# Non-exponential damping of an electron in a hot plasma: a one-level model

Take $\hbar=c=k_B=1$ and Heaviside–Lorentz units. The electron charge is $-e$, with $e^2=4\pi\alpha$. For massless electrons at temperature $T$ and chemical potential $\mu$, the leading-order plasma frequency is

$$\omega_p^2=\frac{e^2}{9}\left(T^2+\frac{3\mu^2}{\pi^2}\right).$$

The general statement to be reproduced is $|S_R(t)|\sim\exp(-\alpha Tt\ln\omega_pt)$ for the retarded propagator at $\omega_pt\gg1$, with a pole-free line of width about $\alpha T\ln(1/e)$.

## Model

1. **One level.** The electron has fixed unit velocity $\mathbf v=\hat{\mathbf z}$ and free energy level $E=\mathbf v\cdot\mathbf p$. Spin and recoil are dropped (Bloch–Nordsieck), so $H=\mathbf v\cdot(\mathbf p+e\mathbf A)$.
2. **Static magnetic field.** $\mathbf A$ is time-independent, transverse (Coulomb gauge), classical and Gaussian with zero mean. Equipartition gives each unscreened mode the variance $T/q^2$.
3. **Regulators.** The covariance is

$$D_{ij}(\mathbf q)=T\left(\delta_{ij}-\frac{q_iq_j}{q^2}\right)\left[\frac1{q^2+\lambda^2}-\frac1{q^2+\omega_p^2}\right].$$

Here $\lambda<\omega_p$ is an infrared regulator. The second term is an assumed cutoff at $\omega_p$; the numbers below belong to this model.

Along its path the electron acquires the phase $\varphi(t)=e\int_0^tA_z(s\hat{\mathbf z})\,ds$. The Gaussian average $\langle\exp(-i\varphi)\rangle=\exp(-\langle\varphi^2\rangle/2)$ sums all orders in $e$:

$$S_R(t)=-i\theta(t)\exp[-iEt-\Phi(t)],\qquad \Phi(t)=\int_0^t(t-s)\,C(s)\,ds,$$

$$C(s)=e^2\int\frac{d^3q}{(2\pi)^3}\,D_{zz}(\mathbf q)\cos q_zs .$$

A finite set of modes would make $C$ a sum of cosines, and $\Phi$ a bounded function plus a multiple of $t^2$. One level therefore needs infinitely many modes to give $t\ln t$ at late times.

## The on-shell rate diverges

At order $e^2$ the amplitude damping rate is $\gamma=\lim_{t\to\infty}\Phi/t=\int_0^\infty C\,ds$. The time integral gives $\pi\delta(q_z)$, leaving

$$\gamma=\alpha T\int_0^\infty q\,dq\left[\frac1{q^2+\lambda^2}-\frac1{q^2+\omega_p^2}\right]=\alpha T\ln\frac{\omega_p}{\lambda}.$$

This diverges as $\lambda\to0$.

## Closed solution at finite time

Set $\lambda=0$ at fixed $t$, and write $u=q_z/q$. The radial integral is

$$\int_0^\infty\frac{\cos(qus)}{q^2+\omega_p^2}\,dq=\frac{\pi}{2\omega_p}\exp(-\omega_p|u|s).$$

Hence $C(s)=\alpha T\omega_p\,f(\omega_ps)$, with

$$f(x)=\int_0^1(1-u^2)\exp(-ux)\,du=\frac1x-\frac{2\,[1-(1+x)\exp(-x)]}{x^3}.$$

Define $x=\omega_pt$ and $a=\alpha T/\omega_p$. Then $\Phi=aF(x)$, where $F''=f$ and $F(0)=F'(0)=0$. Two integrations give

$$\boxed{F(x)=x\left[\ln x+\gamma_E-\tfrac32+E_1(x)\right]+2-\exp(-x)-\frac{1-\exp(-x)}{x}}$$

with Euler's constant $\gamma_E$ and $E_1(x)=\int_x^\infty\exp(-y)\,dy/y$. The propagator is infrared finite at every finite time.

- For $x\ll1$, $F\simeq x^2/3$: the decay starts as a Gaussian.
- For $x\gg1$,

$$\Phi=\alpha Tt\left[\ln\omega_pt+\gamma_E-\tfrac32\right]+2a+O(a/x).$$

The leading term is the general law, in the sense that $\Phi/(\alpha Tt\ln\omega_pt)\to1$.

To see how this limit is reached, the figure shows $\Phi/(\alpha Tt)=F(x)/x$, which depends only on $x=\omega_pt$ and would be a horizontal line for exponential decay. The closed solution instead keeps rising and joins the straight line $\ln\omega_pt+\gamma_E-\tfrac32$ from above. It then runs parallel to the general law $\ln\omega_pt$, lower by $\tfrac32-\gamma_E=$ 0.923, so the ratio of the two tends to 1 only slowly.

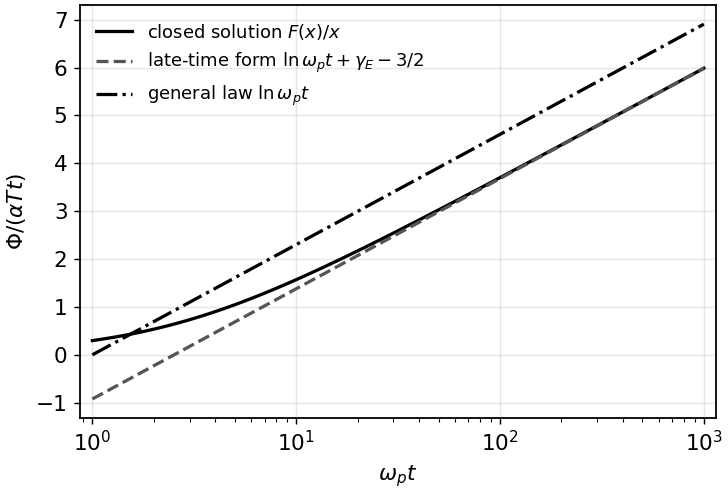

Since $f>0$, the instantaneous rate $\dot\Phi$ rises monotonically. At late times it is $\alpha T[\ln\omega_pt+\gamma_E-\tfrac12]$: the on-shell rate with $\lambda$ replaced by a multiple of $1/t$.

The logarithm comes from the tail $C\simeq\alpha T/s$. A change of cutoff that adds an integrable function to $C$ changes $\Phi$ by $O(t)$ and leaves the coefficient of $t\ln t$ intact.

## Spectral function

The transform is

$$S_R(\omega)=-i\int_0^\infty dt\,\exp[i(\omega-E)t-\Phi(t)].$$

Because $\Phi/t\to\infty$, it converges uniformly on every bounded set of complex $\omega$. So $S_R(\omega)$ is entire: **there is no pole**. The same holds for the spectral function

$$\rho(E+\delta)=-2\,\mathrm{Im}\,S_R(E+\delta)=2\int_0^\infty\cos(\delta t)\exp[-\Phi(t)]\,dt,$$

continued from real $\delta$ by the last integral.

Define the width by the peak height, $\Gamma=2/\rho(E)$. For a Lorentzian this is the half width at half maximum. Define the decay time $t_*=x_*/\omega_p$ by $\Phi(t_*)=1$.

Now let $e\to0$ at fixed $\mu/T$, so that $a\propto e$ and $x_*\to\infty$. Then

$$\Phi(\tau t_*)=\frac{F(\tau x_*)}{F(x_*)}\to\tau .$$

Convexity gives $\Phi(\tau t_*)\ge\tau$ for $\tau\ge1$, so dominated convergence applies and $\Gamma t_*\to1$. On the real axis the rescaled line tends to a Lorentzian, although it has no pole at any $e>0$.

Finally, $1/t_*=\alpha TF(x_*)/x_*\simeq\alpha T\ln x_*$ and $x_*\ln x_*\simeq1/a$. To leading logarithmic order,

$$\Gamma\simeq\alpha T\ln\frac1a\simeq\alpha T\ln\frac1e .$$

## Numbers

For $T=$ 30 MeV and $\mu=$ 30 MeV, with $e=$ 0.303, one finds $\omega_p=$ 3.46 MeV, $\alpha T=$ 0.219 MeV and $a=$ 0.0633.

| $\omega_pt$ | $\Phi$, model | $\alpha Tt\ln\omega_pt$ | ratio | $\dot\Phi/\alpha T$ |
|---|---|---|---|---|
| 3 | 0.139 | 0.209 | 0.668 | 1.28 |
| 10 | 0.994 | 1.46 | 0.682 | 2.39 |
| 30 | 4.83 | 6.46 | 0.748 | 3.48 |
| 100 | 23.4 | 29.2 | 0.804 | 4.68 |

Exponential decay would make the last column constant. The ratio approaches 1 logarithmically, as $1-(\tfrac32-\gamma_E)/\ln\omega_pt$.

The decay time is $t_*=$ 1.91 × 10⁻²¹ s, or $\omega_pt_*=$ 10.0. Quadrature gives $\rho(E+\delta)/\rho(E)=$ 0.66 at $\delta=\Gamma$ and 0.089 at $\delta=3\Gamma$, against the Lorentzian values $1/2$ and $1/10$.

The model's width is $\Gamma=$ 0.374 MeV. The general estimate is $\alpha T\ln(1/e)=$ 0.262 MeV. With $\ln(1/e)=$ 1.19, the leading logarithm sets the scale, and the model's width exceeds it by a factor of 1.4.